Dear colleague,

In a model of silicon whose interstitials and vacancies have only the states $I^0$, $I^+$, $V^0$ and $V^-$, three samples fix the neutral Frenkel product and the charge fractions, up to a twofold ambiguity. The readings below, made up for this exercise, are total interstitial and vacancy concentrations at $T$ = 1373 K, with $u=n/n_i$ the electron density over its intrinsic value.

| Sample $j$ | $u$ | $C_I$ (cm⁻³) | $C_V$ (cm⁻³) |
|---|---|---|---|
| undoped, $i$ | 1 | 6.21 × 10¹³ | 1.13 × 10¹² |
| n-type, $n$ | $r$ | 3.37 × 10¹³ | 2.58 × 10¹² |
| p-type, $p$ | $1/r$ | 1.41 × 10¹⁴ | 8.03 × 10¹¹ |

Each concentration has an independent relative standard error $\sigma$ = 2%. I treat $T$, $r$ = 4 and the undoped sample's interstitial supersaturation $s$ = 10 as error-free. The other supersaturations are unknown.

**Product law.** Assume dilute defects $X=I,V$, nondegenerate carriers, and doping-independent band edges and standard free energies $g_X^q$. Charge state $q$ has chemical potential $\mu_X^q=g_X^q+k_BT\ln(C_X^q/N)$, with $N$ the site density. Electronic equilibrium requires $\mu_X^q+qE_F=\mu_X^0$, with Fermi level $E_F=E_i+k_BT\ln u$, so $C_X^q/C_X^0\propto u^{-q}$. Local recombination equilibrium, assumed in every sample, requires $\mu_I^0+\mu_V^0=0$. Hence

$$K\equiv C_I^0C_V^0=N^2e^{-(g_I^0+g_V^0)/k_BT},$$

independent of doping and supersaturation. With $f_X^q$ the charge fractions in intrinsic material, summing over states gives $C_X=C_X^0F_X/f_X^0$ and

$$P\equiv C_IC_V=P_iF_I(u)F_V(u),\qquad F_X=\sum_q f_X^qu^{-q},$$

where $F_X(1)=1$ and $P_i=K/(f_I^0f_V^0)$.

In the undoped sample $\mu_I^0=-\mu_V^0=k_BT\ln s$, so its equilibrium concentrations are $C_I/s$ = 6.21 × 10¹² cm⁻³ and $sC_V$ = 1.13 × 10¹³ cm⁻³, each with relative error $\sigma$.

**Inversion.** Assume a model with states $I^0,I^+,V^0,V^-$ and unknowns $a=f_I^+$, $b=f_V^-$. Then

$$\frac{P}{P_i}=\left(1-a+\frac au\right)(1-b+bu)=1+(u-1)\left(B-\frac Au\right),$$

with $A=a(1-b)$, $B=b(1-a)$. For $j=n,p$ define $R_j=P_j/P_i$ and $y_j=(R_j-1)/(r-1)$. Then $y_n=B-A/r$ and $y_p=A-B/r$, so

$$A=\frac{r(ry_p+y_n)}{r^2-1},\qquad B=\frac{r(ry_n+y_p)}{r^2-1}.$$

The quantity $\Delta=1-a-b$ obeys $\Delta^2=(1+A-B)^2-4A$, and

$$a=\frac{1+A-B-\Delta}{2},\qquad b=\frac{1-A+B-\Delta}{2},\qquad K=P_i(1-a)(1-b).$$

Your readings give $R_n$ = 1.24, $R_p$ = 1.61, $A$ = 0.239, $B$ = 0.140 and $|\Delta|$ = 0.502. Reversing the sign of $\Delta$ maps $(a,b)$ to $(1-b,1-a)$ and leaves $P(u)$ unchanged, so further products cannot decide between the branches. I assume $\Delta>0$; the other branch would give $K$ = 4.2 × 10²⁴ cm⁻⁶.

The plot below shows $P/P_i$ and its factors $F_I$ and $F_V$ against $\ln u$, with $(a,b)$ = (0.30, 0.20) for $\Delta>0$ and (0.80, 0.70) for $\Delta<0$. Both factors vary more steeply on the $\Delta<0$ branch, yet the two pairs multiply to the same curve through your three samples.

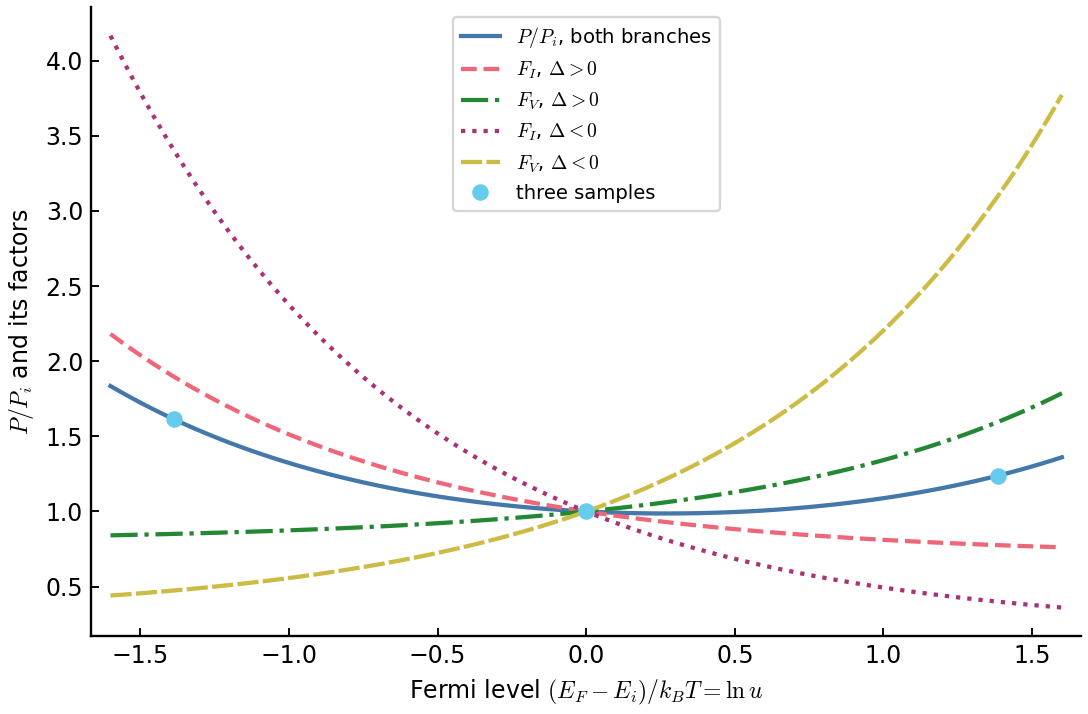

**Errors.** The errors $\epsilon_j=\delta\ln P_j$ are independent, with standard deviation $\sqrt2\,\sigma$. To first order,

$$\delta y_j=\frac{R_j(\epsilon_j-\epsilon_i)}{r-1},$$

and the linear formulas for $A$ and $B$ turn these into $\delta A$ and $\delta B$. Inverting $\delta A=(1-b)\delta a-a\,\delta b$ and $\delta B=(1-a)\delta b-b\,\delta a$ gives

$$\delta a=\frac{(1-a)\delta A+a\,\delta B}{\Delta},\qquad \delta b=\frac{b\,\delta A+(1-b)\delta B}{\Delta},$$

$$\delta\ln K=\epsilon_i-\frac{\delta a}{1-a}-\frac{\delta b}{1-b}.$$

The resulting coefficients are:

| | $\epsilon_i$ | $\epsilon_n$ | $\epsilon_p$ |
|---|---|---|---|
| $\delta a$ | -1.30 | 0.42 | 0.89 |
| $\delta b$ | -1.20 | 0.75 | 0.46 |
| $\delta\ln K$ | 4.36 | -1.52 | -1.83 |

Each standard error is $\sqrt2\,\sigma$ times its row's root sum of squares. The model's parameters are therefore $a$ = 0.30 ± 0.05, $b$ = 0.20 ± 0.04 and $K$ = 3.9 × 10²⁵ cm⁻⁶ ± 14%.

The undoped sample enters both ratios and carries the largest coefficient in every row, so remeasure it first.

With best wishes,

Your colleague in theory